\section{Axial density gradient of a travelling surface-wave column}

A surface wave launched at one end of a gas-filled dielectric tube sustains the plasma that guides it. The wave gives up power as it travels, the power absorbed at each position sets the electron density there, and the density in turn sets the attenuation of the wave. We combine these three relations into a differential equation for the density along the tube, find the condition under which the density falls away from the launcher, and then calculate the attenuation from Maxwell's equations.

\subsection{Premises}

We use SI units and cylindrical coordinates $(r,\varphi,z)$. The plasma fills the region $r<R$, of cross-section $S=\pi R^2$. The tube wall occupies $R<r<b$ and has a real, isotropic relative permittivity $\varepsilon_d>1$; outside it is vacuum. All media are nonmagnetic. The launcher is at $z=0$ and the column lies at $z>0$. Oscillating quantities are the real parts of complex amplitudes multiplied by $e^{-i\omega t}$, and powers are averages over a period. The electron density averaged over the cross-section is $n(z)$. The following premises define the model.

\begin{enumerate}
\item The discharge is steady. The tube, the density and temperature of the gas, and the shape of the radial electron density profile are the same at every $z$.
\item The electrons have a Maxwellian distribution whose temperature $T_e$ is uniform over a cross-section. They are created by single-step ionisation of ground-state atoms and removed at the wall, and they lose energy in collisions with ground-state atoms and in escaping to the wall. The rates of these processes per electron are functions of $T_e$ and do not depend on $n$.
\item The balances of electron number and energy are local: transport of particles and heat along $z$ is left out.
\item The plasma responds linearly to the wave field, with a local conductivity $\sigma$. The wall and the exterior absorb no power.
\item One guided mode carries power towards increasing $z$. Its axial wavenumber $\beta$ varies slowly, $|d\beta/dz|\ll\beta^2$, and the field in each cross-section is taken to be that of the mode on a uniform column with the local density. There is no reflected or radiated wave.
\end{enumerate}

\subsection{Power needed to sustain the electrons}

A slice of length $dz$ contains $nS\,dz$ electrons. Let $\nu_{\mathrm{iz}}$ be the ionisation frequency and $\nu_w$ the frequency of loss to the wall, both per electron. By premises 1 and 3, creation and loss balance within the slice, so that $\nu_{\mathrm{iz}}nS\,dz=\nu_w nS\,dz$. Wherever $n>0$ the density cancels and leaves
\begin{equation}
\nu_{\mathrm{iz}}(T_e)=\nu_w(T_e).
\label{eq:particle}
\end{equation}
This equation contains neither $n$ nor $z$. We take it to have a single root, which then fixes one electron temperature for the whole column. Every rate per electron is therefore constant along the tube, including the frequency $\nu$ of momentum transfer to the atoms.

Let $\mathcal{E}_c$ be the energy that the electrons lose in elastic and inelastic collisions per ionisation event. Let $\mathcal{E}_w$ be the energy removed from the electron population per escaping electron, including the work done against the confining electrostatic field. By premise 2 both are functions of $T_e$. The mean power lost per electron,
\begin{equation}
\Theta=\nu_{\mathrm{iz}}\mathcal{E}_c+\nu_w\mathcal{E}_w ,
\label{eq:theta}
\end{equation}
is consequently independent of $n$ and $z$. In the steady state the wave must replace the loss $\Theta\,nS\,dz$ of each slice. The power $A$ absorbed per unit length is thus proportional to the density:
\begin{equation}
A(z)=\Theta S\,n(z).
\label{eq:balance}
\end{equation}

\subsection{Power carried by the wave}

The power $P(z)$ crossing the plane at $z$ is the integral of the axial Poynting flux over plasma, wall and exterior, while $A$ is the integral of the Joule heating over the plasma:
\begin{equation}
P=\frac12\int_0^\infty \mathrm{Re}\,(\mathbf{E}\times\mathbf{H}^*)_z\,2\pi r\,dr,
\qquad
A=\frac12\int_0^R \mathrm{Re}\,\sigma\,|\mathbf{E}|^2\,2\pi r\,dr .
\label{eq:PA}
\end{equation}
Here the mode is taken to be azimuthally symmetric. For fields of a single frequency, Poynting's theorem equates the net inward flux through a closed surface to the Joule heating inside it. We apply it to the slab between $z$ and $z+dz$. The field of a guided mode decays exponentially as $r\to\infty$, so no power leaves radially, and $P(z)-P(z+dz)=A\,dz$. Hence
\begin{equation}
\frac{dP}{dz}=-A .
\label{eq:poynting}
\end{equation}

By premises 4 and 5, the field in a cross-section is a fixed mode pattern multiplied by an amplitude. Both integrals in \eqref{eq:PA} are proportional to the squared modulus of this amplitude, so their ratio does not contain it. The pattern and the conductivity are determined by $\omega$, the tube, $\nu$ and $n$, and of these the density is the one that varies with $z$. We may therefore define a function of the local density,
\begin{equation}
\alpha(n)=\frac{A}{2P},
\qquad\text{so that}\qquad
\frac{dP}{dz}=-2\alpha(n)\,P .
\label{eq:alpha}
\end{equation}
On a uniform column the amplitudes vary as $e^{ikz}$ and the power as $e^{-2z\,\mathrm{Im}\,k}$. Comparison with \eqref{eq:alpha} gives $\alpha=\mathrm{Im}\,k$. Thus $\alpha$ is the attenuation coefficient of the field amplitude, and $2\alpha$ is that of the power. It is positive because $A$ and $P$ are positive, and we take it to be a continuously differentiable function of $n$.

\subsection{The density gradient}

The absorbed power has now been expressed in two ways, as $2\alpha P$ by \eqref{eq:alpha} and as $\Theta Sn$ by \eqref{eq:balance}. Equating them gives the power that the wave must carry at a place where the density is $n$:
\begin{equation}
P=\mathcal{P}(n)\equiv\frac{\Theta S\,n}{2\alpha(n)} .
\label{eq:Pn}
\end{equation}
Since $\Theta$ and $S$ are constants, the quotient rule gives
\begin{equation}
\frac{d\mathcal{P}}{dn}
=\frac{\Theta S}{2}\left(\frac{1}{\alpha}-\frac{n}{\alpha^2}\frac{d\alpha}{dn}\right)
=\frac{\mathcal{P}}{n}\,\Delta,
\qquad
\Delta(n)\equiv1-\frac{n}{\alpha}\frac{d\alpha}{dn}.
\label{eq:Delta}
\end{equation}
Equation \eqref{eq:Pn} holds at every $z$, so it may be differentiated along the column. The chain rule gives $dP/dz=(\mathcal{P}\Delta/n)\,dn/dz$, and by \eqref{eq:alpha} the same derivative equals $-2\alpha\mathcal{P}$. Multiplying both expressions by $n/\mathcal{P}$, we obtain
\begin{equation}
\Delta\,\frac{dn}{dz}=-2\alpha n .
\label{eq:implicit}
\end{equation}
Wherever $\Delta\neq0$, the axial density gradient is therefore
\begin{equation}
\boxed{\;\frac{dn}{dz}=-\,\frac{2\alpha\,n}{1-\dfrac{n}{\alpha}\dfrac{d\alpha}{dn}}\;}
\label{eq:gradient}
\end{equation}
Both $\Theta$ and the wave power have cancelled. Under premises 1 to 5, the gradient at a given density is fixed by the function $\alpha(n)$.

The product $2\alpha n$ is positive, so the sign of the gradient is opposite to that of $\Delta$. The density decreases away from the launcher if and only if $\Delta>0$, that is,
\begin{equation}
\boxed{\;\frac{d\alpha}{dn}<\frac{\alpha}{n}\;}
\label{eq:condition}
\end{equation}
This condition has two equivalent forms. By \eqref{eq:Delta} it states that $\mathcal{P}$ increases with $n$: the wave power necessarily falls along $z$, and the density falls with it when a lower density needs less power. Further, since
\begin{equation}
\frac{d}{dn}\left(\frac{\alpha}{n}\right)=-\frac{\alpha}{n^2}\,\Delta ,
\label{eq:perelectron}
\end{equation}
it states that the power absorbed per electron, $2\alpha P/(nS)$, decreases when the density is raised at fixed $P$.

The role of the denominator follows from dividing \eqref{eq:gradient} by $n$ and using \eqref{eq:alpha}:
\begin{equation}
\frac{d\ln n}{dz}=\frac{1}{\Delta}\,\frac{d\ln P}{dz}.
\label{eq:log}
\end{equation}
If $\alpha$ does not depend on $n$, then $\Delta=1$ and the density decays with the same exponential as the power. If $d\alpha/dn<0$, then $\Delta>1$ and \eqref{eq:condition} is satisfied. The thinner plasma downstream then absorbs a larger fraction of the remaining power per unit length, and the relative fall of the density is slower than that of the power. If $0<d\alpha/dn<\alpha/n$, the relative fall of the density is the faster of the two. Finally, at a positive density where $\Delta=0$, the left side of \eqref{eq:implicit} vanishes for any finite gradient while the right side does not. A solution with finite slope cannot pass through such a density.

\subsection{The density profile}

Consider a range of densities in which $\Delta>0$. There $\mathcal{P}(n)$ is strictly increasing, so the power $P_0$ launched into the mode determines a single starting density $n_0$ through $\mathcal{P}(n_0)=P_0$. The reciprocal of \eqref{eq:gradient} can be written as
\begin{equation}
-\frac{dz}{dn}=\frac{\Delta}{2\alpha n}
=\frac{1}{2\alpha n}+\frac{d}{dn}\left(\frac{1}{2\alpha}\right).
\label{eq:reciprocal}
\end{equation}
Integrating from $n$ to $n_0$, with $z(n_0)=0$, gives the position at which the density has fallen to $n$:
\begin{equation}
z(n)=\int_n^{n_0}\frac{d\tilde n}{2\alpha(\tilde n)\,\tilde n}
+\frac{1}{2\alpha(n_0)}-\frac{1}{2\alpha(n)} .
\label{eq:profile}
\end{equation}
The distance $z(n_b)-z(n_a)$ between two given densities does not contain $n_0$. Raising the launched power within this range therefore adds a denser section next to the launcher and shifts the rest of the profile downstream without changing its shape.

For a power law $\alpha=\alpha_0(n_0/n)^s$ the integration is elementary. Here $\Delta=1+s$, and \eqref{eq:condition} becomes $s>-1$. For $s\neq0$, multiplying \eqref{eq:gradient} by $sn^{s-1}$ shows that $d(n^s)/dz$ has the constant value $-2s\alpha_0n_0^s/(1+s)$, whence
\begin{equation}
n(z)=n_0\left(1-\frac{2s\alpha_0z}{1+s}\right)^{1/s}.
\label{eq:powerlaw}
\end{equation}
For $s>0$ this solution reaches zero at $L=(1+s)/(2s\alpha_0)$. The power absorbed over that length is $\Theta Sn_0L\,s/(1+s)=\Theta Sn_0/(2\alpha_0)$, which by \eqref{eq:Pn} is the launched power. In the case $s=1$ the profile is a straight line of slope $-\alpha_0n_0$.

\subsection{Attenuation of the symmetric surface wave}

To calculate $\alpha(n)$ we add three premises. The density is uniform over the cross-section. The electrons respond to the wave as a cold fluid with friction frequency $\nu$, the ions being at rest. The ratio $\delta=\nu/\omega$ is small, and we work to first order in it.

The electron equation of motion, $m_e(\nu-i\omega)\mathbf{v}=-e\mathbf{E}$, and the current density $-en\mathbf{v}$ give $\sigma=ne^2/[m_e(\nu-i\omega)]$. The relative permittivity of the plasma is then
\begin{equation}
\varepsilon_p=1+\frac{i\sigma}{\varepsilon_0\omega}=1-\frac{N}{1+i\delta},
\qquad
N=\frac{n}{n_c},
\qquad
n_c=\frac{\varepsilon_0m_e\omega^2}{e^2}.
\label{eq:drude}
\end{equation}

We take the transverse magnetic mode, with components $E_r$, $E_z$ and $H_\varphi$ proportional to $e^{ikz}$. In a uniform region of relative permittivity $\varepsilon$, Maxwell's curl equations are
\begin{equation}
ikE_r-\partial_rE_z=i\omega\mu_0H_\varphi,
\qquad
kH_\varphi=\omega\varepsilon_0\varepsilon E_r,
\qquad
\frac1r\,\partial_r(rH_\varphi)=-i\omega\varepsilon_0\varepsilon E_z .
\label{eq:maxwell}
\end{equation}
Eliminating $E_r$ between the first two gives $H_\varphi$, and inserting this in the third gives an equation for $E_z$:
\begin{equation}
H_\varphi=-\frac{i\omega\varepsilon_0\varepsilon}{\kappa^2}\,\partial_rE_z,
\qquad
\frac1r\,\partial_r(r\,\partial_rE_z)=\kappa^2E_z,
\qquad
\kappa^2=k^2-\varepsilon k_0^2,
\label{eq:bessel}
\end{equation}
where $k_0=\omega/c$. The solutions are the modified Bessel functions $I_0(\kappa r)$ and $K_0(\kappa r)$, whose derivatives with respect to their argument are $I_1$ and $-K_1$. Write $\kappa_p$, $\kappa_d$ and $\kappa_v$ for $\kappa$ in plasma, wall and vacuum. We consider the range $N>1$, $k>\sqrt{\varepsilon_d}\,k_0$, in which all three are real and are chosen positive when $\delta=0$. Regularity on the axis and decay at infinity require $E_z\propto I_0(\kappa_pr)$ in the plasma and $E_z\propto K_0(\kappa_vr)$ in the vacuum. In the wall $E_z\propto K_0(\kappa_dr)+C\,I_0(\kappa_dr)$, with a constant $C$.

The tangential fields $E_z$ and $H_\varphi$ are continuous at both interfaces. So, by \eqref{eq:bessel}, is the ratio $Y=\varepsilon\,\partial_rE_z/(\kappa^2E_z)$, from which the amplitudes drop out. At $r=b$ this gives
\begin{equation}
\frac{\varepsilon_d}{\kappa_d}\,
\frac{C\,I_1(\kappa_db)-K_1(\kappa_db)}{C\,I_0(\kappa_db)+K_0(\kappa_db)}
=Y_v\equiv-\frac{K_1(\kappa_vb)}{\kappa_vK_0(\kappa_vb)},
\label{eq:outer}
\end{equation}
which is solved by
\begin{equation}
C=\frac{\varepsilon_dK_1(\kappa_db)+\kappa_dY_vK_0(\kappa_db)}
{\varepsilon_dI_1(\kappa_db)-\kappa_dY_vI_0(\kappa_db)} .
\label{eq:C}
\end{equation}
Continuity at $r=R$ then gives the dispersion relation
\begin{equation}
\frac{\varepsilon_p}{\kappa_p}\,\frac{I_1(\kappa_pR)}{I_0(\kappa_pR)}
=\frac{\varepsilon_d}{\kappa_d}\,
\frac{C\,I_1(\kappa_dR)-K_1(\kappa_dR)}{C\,I_0(\kappa_dR)+K_0(\kappa_dR)} .
\label{eq:dispersion}
\end{equation}

Let $k=\beta(N)$ be a simple real root of \eqref{eq:dispersion} for $\delta=0$, and let a prime denote $d/dN$. Both sides are analytic near this root, so by the implicit function theorem $\beta(N)$ extends analytically to nearby complex $N$. Density and collisions enter \eqref{eq:dispersion} through $\varepsilon_p$, that is, in the single combination $N/(1+i\delta)=N-i\delta N+O(\delta^2)$. The root in the presence of collisions is therefore
\begin{equation}
k=\beta\!\left(\frac{N}{1+i\delta}\right)=\beta(N)-i\delta N\beta'(N)+O(\delta^2),
\label{eq:kcomplex}
\end{equation}
and its imaginary part is, to first order,
\begin{equation}
\alpha=-\delta N\beta'(N).
\label{eq:alphabeta}
\end{equation}
Positive attenuation requires $\beta'<0$. Differentiating once more gives $\alpha'=-\delta(\beta'+N\beta'')$, so that $N\alpha'/\alpha=1+N\beta''/\beta'$. Because $(n/\alpha)\,d\alpha/dn=N\alpha'/\alpha$, equations \eqref{eq:Delta} and \eqref{eq:gradient} become
\begin{equation}
\Delta=-\frac{N\beta''}{\beta'},
\qquad
\frac{dn}{dz}=-2\,\frac{\nu}{\omega}\,n\,\frac{\beta'^{\,2}}{\beta''} .
\label{eq:gradbeta}
\end{equation}
In this approximation the gradient at a given density is proportional to the collision frequency, and condition \eqref{eq:condition} reduces to $\beta''>0$: the collisionless wavenumber must be a convex function of the density.

The attenuation can also be obtained directly from its definition \eqref{eq:alpha}. To first order $\mathrm{Re}\,\sigma=\varepsilon_0\omega N\delta$, and the fields in \eqref{eq:PA} may be those for $\delta=0$, with $E_z$ real. Equations \eqref{eq:maxwell} and \eqref{eq:bessel} give $|E_r|^2=\beta^2(\partial_rE_z)^2/\kappa^4$ and $\mathrm{Re}\,(E_rH_\varphi^*)=\beta\omega\varepsilon_0\varepsilon(\partial_rE_z)^2/\kappa^4$. Hence
\begin{equation}
\alpha=\frac{\delta N}{2\beta}\,
\frac{\displaystyle\int_0^R\left[E_z^2+\beta^2(\partial_rE_z)^2/\kappa_p^4\right]r\,dr}
{\displaystyle\int_0^\infty\left[\varepsilon\,(\partial_rE_z)^2/\kappa^4\right]r\,dr},
\label{eq:alphafield}
\end{equation}
where $\varepsilon$ and $\kappa$ in the denominator take their values in each of the three regions.

\subsection{Numerical illustration}

Consider an argon column driven at $\omega/2\pi=2.45$~GHz in a quartz tube of inner radius $R=3$~mm. We represent the tube by a model wall with an assumed outer radius $b=4$~mm and an assumed permittivity $\varepsilon_d=4$. The gas enters through an assumed collision frequency $\nu=5 \times 10^{8}\ \mathrm{s^{-1}}$ and an assumed loss per electron $\Theta=2 \times 10^{-12}$~W. The results below are those of this model. Its parameters give $n_c=7.45 \times 10^{16}\ \mathrm{m^{-3}}$ and $\delta=0.0325$.

We follow the column from $n_0=1.6 \times 10^{18}\ \mathrm{m^{-3}}$ at the launcher to the point where the density is half as large. At each density we solve \eqref{eq:dispersion} with $\delta=0$ and obtain $\beta'$ and $\beta''$ by central differences of neighbouring roots.

At the middle density, $n=1.2 \times 10^{18}\ \mathrm{m^{-3}}$ or $N=16.1$, the results are $\beta=143\ \mathrm{m^{-1}}$, $\beta'=-7.00\ \mathrm{m^{-1}}$ and $\beta''=1.11\ \mathrm{m^{-1}}$. Equation \eqref{eq:alphabeta} gives $\alpha=3.67\ \mathrm{m^{-1}}$, and the field integrals \eqref{eq:alphafield} give the same value, $3.67\ \mathrm{m^{-1}}$. The numerator in \eqref{eq:gradient} is $2\alpha n=8.80 \times 10^{18}\ \mathrm{m^{-4}}$ and the denominator, from \eqref{eq:gradbeta}, is $\Delta=2.56$. The gradient is therefore
\begin{equation}
\frac{dn}{dz}=-3.44 \times 10^{18}\ \mathrm{m^{-4}} .
\label{eq:number}
\end{equation}
The table lists the results at five equally spaced densities, with the wave power from \eqref{eq:Pn}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$n$ ($\mathrm{m^{-3}}$) & $\beta$ ($\mathrm{m^{-1}}$) & $\alpha$ ($\mathrm{m^{-1}}$) & $\Delta$ & $dn/dz$ ($\mathrm{m^{-4}}$) & $P$ (W)\\
\hline
$1.6 \times 10^{18}$ & $117$ & $2.41$ & $2.37$ & $-3.26 \times 10^{18}$ & $18.7$\\
$1.4 \times 10^{18}$ & $128$ & $2.91$ & $2.44$ & $-3.34 \times 10^{18}$ & $13.6$\\
$1.2 \times 10^{18}$ & $143$ & $3.67$ & $2.56$ & $-3.44 \times 10^{18}$ & $9.26$\\
$1.0 \times 10^{18}$ & $167$ & $4.95$ & $2.76$ & $-3.59 \times 10^{18}$ & $5.71$\\
$8.0 \times 10^{17}$ & $209$ & $7.64$ & $3.18$ & $-3.85 \times 10^{18}$ & $2.96$\\
\hline
\end{tabular}
\end{center}

In every row $\beta$ exceeds $\sqrt{\varepsilon_d}\,k_0=103\ \mathrm{m^{-1}}$, as was supposed in writing the fields. The largest value of $|d\beta/dz|/\beta^2$ among the rows is $0.026$, small as premise 5 requires. In every row also $\Delta>1$, so the attenuation rises as the density falls and condition \eqref{eq:condition} is met. From the first row to the last, the attenuation is multiplied by $3.17$ and the gradient by $1.18$.

Simpson's rule on the five densities, applied to the integral in \eqref{eq:profile}, places the point of half density at $z=23.1$~cm. The same rule applied to $\int\Theta Sn\,dz=\int\Theta Sn\,dn/|dn/dz|$, with the tabulated gradients, gives $15.8$~W for the power lost by the electrons along this stretch. This equals the decrease of the wave power from $18.7$~W at the launcher to $2.96$~W at the point of half density.

The density falls almost linearly along the column and, relative to its starting value, more slowly than the wave power, as the figure shows for the five rows of the table, placed in $z$ by the trapezoidal rule applied to $1/|dn/dz|$. The points lie close to the power-law profile \eqref{eq:powerlaw} and its power $P/P_0=(n/n_0)^{1+s}$, drawn with the launcher values $\alpha_0=2.41\ \mathrm{m^{-1}}$ and $s=\Delta-1=1.37$. If the attenuation stayed at $\alpha_0$, density and power would both follow the single exponential $e^{-2\alpha_0z}$, which runs between the two.

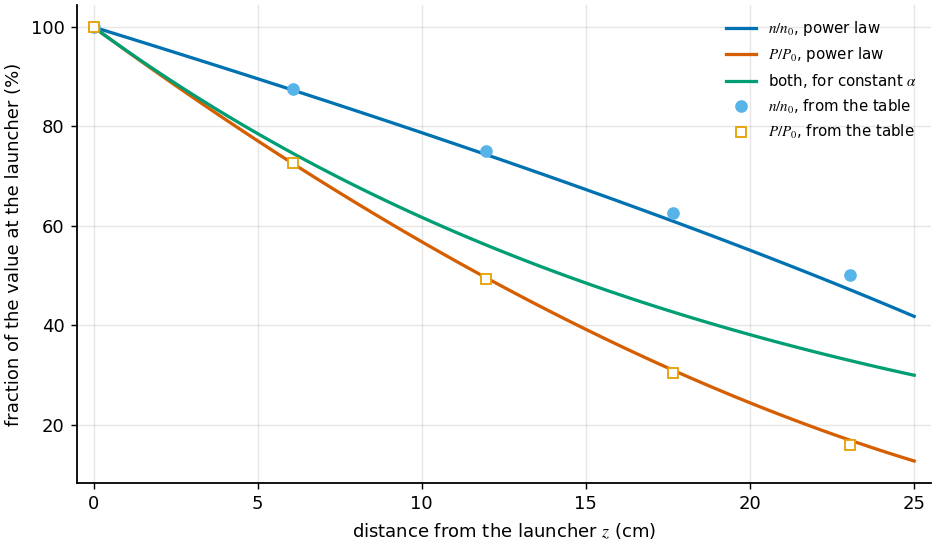

